# How wide is the racetrack? Electron trapping under a magnetic arch

A straight section of a long planar magnetron has a magnetic arch over its cathode. This guide derives the width of the strip in which electrons released at the centre of the arch can ionise the gas. At each **Predict** line, stop and write down your answer before reading on.

## 1. Premises and conventions

**Axes.** The cathode surface is the plane $z=0$, with the plasma at $z>0$. The $x$ axis runs across the racetrack, and the $y$ axis runs along the straight section. The axes are right-handed. The line $x=0$, $z\ge 0$ in the cross-section is called the midline.

**Charge.** The symbol $e$ is positive, so an electron has charge $-e$. Its mass is $m$, and its motion is non-relativistic.

The derivation uses six premises.

1. **Long straight section.** All fields are static and independent of $y$, and $B_y=0$.
2. **Thin sheath.** The potential is $0$ in the plasma and $-V$ at the cathode. The whole drop lies in a sheath whose thickness is taken to zero.
3. **Release.** An electron leaves the cathode at rest at $x=0$. Its motion is followed up to its first collision with the gas.
4. **Reflection.** The sheath returns the electron to the plasma without changing its speed or $v_y$. It may turn the velocity within the $x$–$z$ plane.
5. **Arch.** On the midline $B_z=0$. In the region used below, $B_x>0$, and each field line is an arch that crosses the midline once. The line that will bound the motion is a circular arc of radius $R$.
6. **Ionisation.** The energy $eV$ exceeds the ionisation energy of the gas.

The *ionising strip* is the smallest strip of cathode lying beneath all positions that such electrons can reach. Its width is $w$.

## 2. The speed outside the sheath

**Predict:** does the electron's speed in the plasma depend on where it is?

The magnetic force is perpendicular to the velocity and does no work. The electron starts at rest at potential $-V$, so energy conservation at potential $0$ gives

$$\tfrac12 m v_0^2 = eV,\qquad v_0=\sqrt{\frac{2eV}{m}} .$$

The speed is therefore $v_0$ everywhere outside the sheath. By premise 6, the electron can ionise at every point it reaches there.

## 3. A second conserved quantity

Energy fixes the speed but sets no limit on position. The limit comes from the symmetry along $y$.

Since $\nabla\cdot\mathbf B=0$ and nothing depends on $y$, the field can be written with a flux function $\psi(x,z)$:

$$B_x=\frac{\partial\psi}{\partial z},\qquad B_z=-\frac{\partial\psi}{\partial x}.$$

Along a field line $\psi$ is constant, because

$$\mathbf B\cdot\nabla\psi=\frac{\partial\psi}{\partial z}\frac{\partial\psi}{\partial x}-\frac{\partial\psi}{\partial x}\frac{\partial\psi}{\partial z}=0 .$$

Choose the additive constant so that $\psi(0,0)=0$.

**Predict:** the electric force has no $y$ component. What does the $y$ component of the magnetic force become when written with $\psi$?

The equation of motion is

$$m\dot v_y=-e(\mathbf v\times\mathbf B)_y=-e\,(v_zB_x-v_xB_z).$$

Insert the two derivatives of $\psi$:

$$m\dot v_y=-e\left(v_z\frac{\partial\psi}{\partial z}+v_x\frac{\partial\psi}{\partial x}\right)=-e\,\frac{d\psi}{dt}.$$

The last step is the chain rule along the orbit. Hence $mv_y+e\psi$ is constant. A sheath reflection preserves it too, since it changes neither $v_y$ nor, for zero sheath thickness, the position.

At release both $v_y$ and $\psi$ vanish, so the constant is zero:

$$v_y=-\frac{e\psi}{m}.$$

The sideways speed thus measures how much magnetic flux, per unit length in $y$, separates the electron from its starting field line.

## 4. The field line that cannot be crossed

**Predict:** combine the two conservation laws. What is the largest possible $|\psi|$?

One velocity component cannot exceed the total speed, so $|v_y|\le v_0$ and

$$|\psi|\le\psi_*,\qquad \psi_*=\frac{mv_0}{e}.$$

The curve $\psi=\psi_*$ is a field line. Let it cross the midline at height $h$. On the midline $\partial\psi/\partial z=B_x$, and therefore

$$\int_0^h B_x(0,z)\,dz=\frac{mv_0}{e}.$$

Define $B$ as the mean of $B_x$ along the midline from $z=0$ to $z=h$. The integral is then $Bh$, which gives

$$h=\frac{mv_0}{eB}=r_L .$$

This is the Larmor radius of an electron with speed $v_0$ perpendicular to a field $B$. The field need not be uniform for this equality, because $B$ is the mean over precisely this height.

The bounding line and the cathode enclose a cap of height $r_L$. By premise 5, every point in the cap lies on a line crossing the midline between $0$ and $r_L$. Since $\psi$ rises with height on the midline, $0\le\psi\le\psi_*$ throughout the cap. Just outside the bounding line $\psi>\psi_*$, which is forbidden. The electron starts inside and moves continuously, so it stays inside.

## 5. Are the edges of the cap reached?

A bound gives the width of the strip if orbits come arbitrarily close to it. Test the top and the feet separately.

**Predict:** an electron leaves the sheath vertically on the midline. Where does it turn?

On the midline $B_z=0$ and $B_y=0$, so the magnetic force has no $x$ component. The electron remains at $x=0$. It rises until $v_z=0$, where $|v_y|=v_0$ and hence $\psi=\psi_*$. It turns at the apex, at height $r_L$.

This orbit has no extent in $x$. The width comes from electrons that the sheath has turned towards the side.

**Predict:** on its return to the midline sheath, the electron is turned almost parallel to the cathode, towards $+x$. Does it fly away from the surface or stay near it?

At the return $\psi=0$, so $v_y=0$ and the turned velocity has size $v_0$ in the $x$–$z$ plane. The vertical equation of motion is

$$m\dot v_z=e\,v_yB_x=-\frac{e^2}{m}\psi B_x .$$

For $x\ne0$ in the cap, $\psi>0$ and $B_x>0$, so the magnetic force presses the electron towards the sheath. Premise 4 includes mirror-like reflections. With these, and with a launch angle tending to zero, the hops become vanishingly low and the electron slides along $z=0$. Its speed across the racetrack follows from $v_x^2+v_y^2=v_0^2$:

$$v_x^2=v_0^2\left[1-\left(\frac{\psi(x,0)}{\psi_*}\right)^2\right].$$

This stays positive until $\psi(x,0)=\psi_*$, which is the foot of the bounding line. At the foot of an arc with non-zero inclination $B_z\neq0$, so $\psi_*-\psi$ vanishes in proportion to the remaining distance $\delta$. Then $v_x\propto\sqrt\delta$, and the travel time $\int d\delta/v_x$ is finite. The sliding orbit reaches the foot.

The feet of the bounding line are therefore the true limits of the motion along the cathode, and what remains is geometry.

## 6. From height to width

The bounding arc has radius $R$ and apex height $r_L$. Take $r_L<R$. The centre of its circle lies on the extended midline at $z=r_L-R$, below the cathode. Above the cathode the arc narrows with height, so the cap is widest at its base.

Let $\theta$ be the angle, seen from the centre of the circle, between the apex and one foot.

**Predict:** express the depth of the centre below the cathode in two ways.

The depth is $R-r_L$ from the position of the apex. It is also $R\cos\theta$, the vertical projection of the radius drawn to the foot. Equating them,

$$R\cos\theta=R-r_L\quad\Longrightarrow\quad 1-\cos\theta=\frac{r_L}{R}.$$

The horizontal projection of the same radius is the half-width, $w/2=R\sin\theta$. Thus

$$\boxed{\,w=2R\sin\theta,\qquad 1-\cos\theta=\frac{r_L}{R}\,}$$

To eliminate the angle, use $\sin^2\theta=(1-\cos\theta)(1+\cos\theta)$:

$$\sin^2\theta=\frac{r_L}{R}\left(2-\frac{r_L}{R}\right),\qquad w=2\sqrt{2r_LR-r_L^2}.$$

**Predict:** which term survives when $r_L\ll R$?

Factor out the first term:

$$w=2\sqrt{2r_LR}\,\sqrt{1-\frac{r_L}{2R}}\;\longrightarrow\;2\sqrt{2r_LR}\qquad (r_L/R\to0).$$

The second square root is smaller than 1, so the short formula overestimates $w$.

## 7. What controls the width

Insert $r_L=\sqrt{2mV/e}\,/B$ into the short formula:

$$w\simeq 2\sqrt{\frac{2R}{B}}\left(\frac{2mV}{e}\right)^{1/4}.$$

**Predict:** at fixed $R$ and $V$, what must happen to $B$ to halve the strip?

Since $w\propto B^{-1/2}$, the field must be four times as large. At fixed $R$ and $B$, halving the strip through the voltage would require a voltage sixteen times smaller. A flatter arch has a larger $R$ and gives a wider strip, in proportion to $\sqrt R$.

## 8. Check with an explicit magnetic field

Let the field lines be concentric circles about an axis parallel to $y$, at depth $D$ below the cathode. With $\rho^2=x^2+(z+D)^2$ and surface field $B_s$ at $x=0$, take

$$\psi=B_sD\ln\frac{\rho}{D},\qquad B_x=B_sD\,\frac{z+D}{\rho^2},\qquad B_z=-B_sD\,\frac{x}{\rho^2}.$$

Both the divergence and the curl of this field vanish for $z\ge0$, so it is a permissible static field in a region where currents are neglected.

The bounding line has radius $R=D+r_L$. Its feet satisfy $x^2+D^2=R^2$, and hence

$$\frac{w^2}{4}=R^2-(R-r_L)^2=2r_LR-r_L^2,$$

in agreement with Section 6. The mean field on the midline is

$$B=\frac{1}{r_L}\int_0^{r_L}\frac{B_sD}{D+z}\,dz=\frac{B_sD}{r_L}\ln\frac{R}{D}.$$

**Predict:** does the limit move if the electron is released at rest at $x_0\ne0$?

The conserved quantity now equals $e\psi(x_0,0)$. The outer bounding line therefore has $\psi=\psi(x_0,0)+\psi_*$. Write $\sigma=mv_0/(eB_sD)$. The radius of the starting line, $\sqrt{D^2+x_0^2}$, is multiplied by $e^{\sigma}$, where the $e$ in this exponential is the base of natural logarithms. The outer half-width $a_1$ obeys

$$a_1^2=(D^2+x_0^2)\,e^{2\sigma}-D^2=\frac{w^2}{4}+x_0^2e^{2\sigma}.$$

The second equality uses $R=De^\sigma$, which is the case $x_0=0$. The limit moves outwards. The width $w$ thus belongs to release at the centre of the arch, as premise 3 states.

## 9. Numerical illustration

Consider one straight section of a long rectangular magnetron with a Ti target. The mean midline field is $B=$ 30 mT. The model takes an assumed cathode drop $V=$ 400 V and an assumed radius $R=$ 40 mm for the bounding arc. The target material enters none of the formulas once $V$ is fixed.

**Predict:** is the strip closer in size to the Larmor radius or to the arch radius? Work through the chain.

| Step | Formula | Value |
|---|---|---|
| Speed | $v_0=\sqrt{2eV/m}$ | 1.19 × 10⁴ km/s |
| Larmor radius | $r_L=mv_0/(eB)$ | 2.25 mm |
| Radius ratio | $r_L/R$ | 0.0562 |
| Half-angle | $\theta=\arccos(1-r_L/R)$ | 19.3° |
| Strip width | $w=2R\sin\theta$ | 26.4 mm |
| Short formula | $2\sqrt{2r_LR}$ | 26.8 mm |

The short formula exceeds the full one by 1.4 %. If the lines are the concentric circles of Section 8, the stated mean field corresponds to a surface field $B_s=$ 30.9 mT.

The strip is 11.8 Larmor radii wide and 0.661 arch radii wide, so its size is closer to the arch radius. For this model magnetron, electrons released at the centre of the arch ionise within a strip **26.4 mm** wide.

The mean midline field $B$ is varied in the plot, which shows the strip width from the full and the short formula at fixed $V=$ 400 V and $R=$ 40 mm. The strip narrows as the field grows, steeply at first and then more slowly. The short formula lies above the full one throughout, and the gap between them closes towards strong fields, where $r_L/R$ is small.

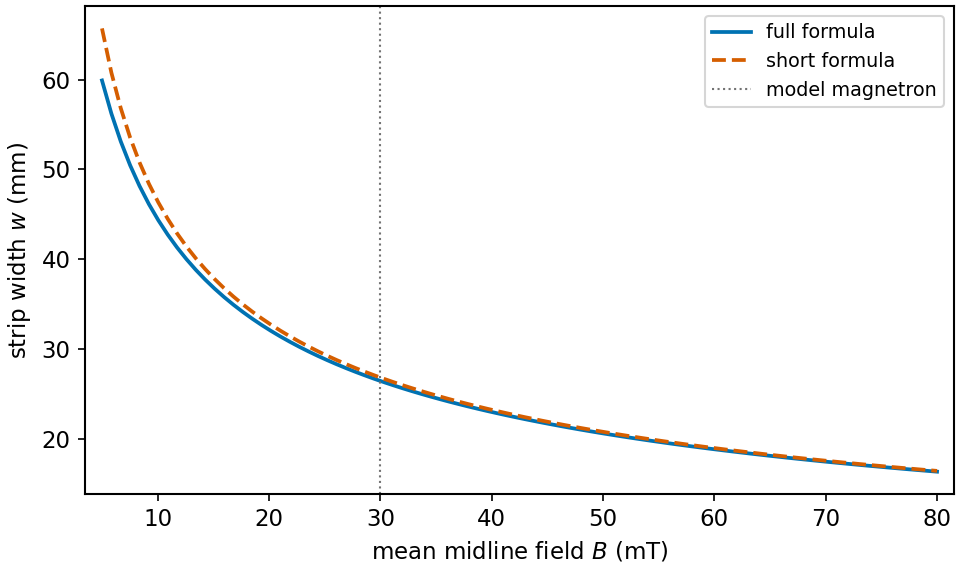

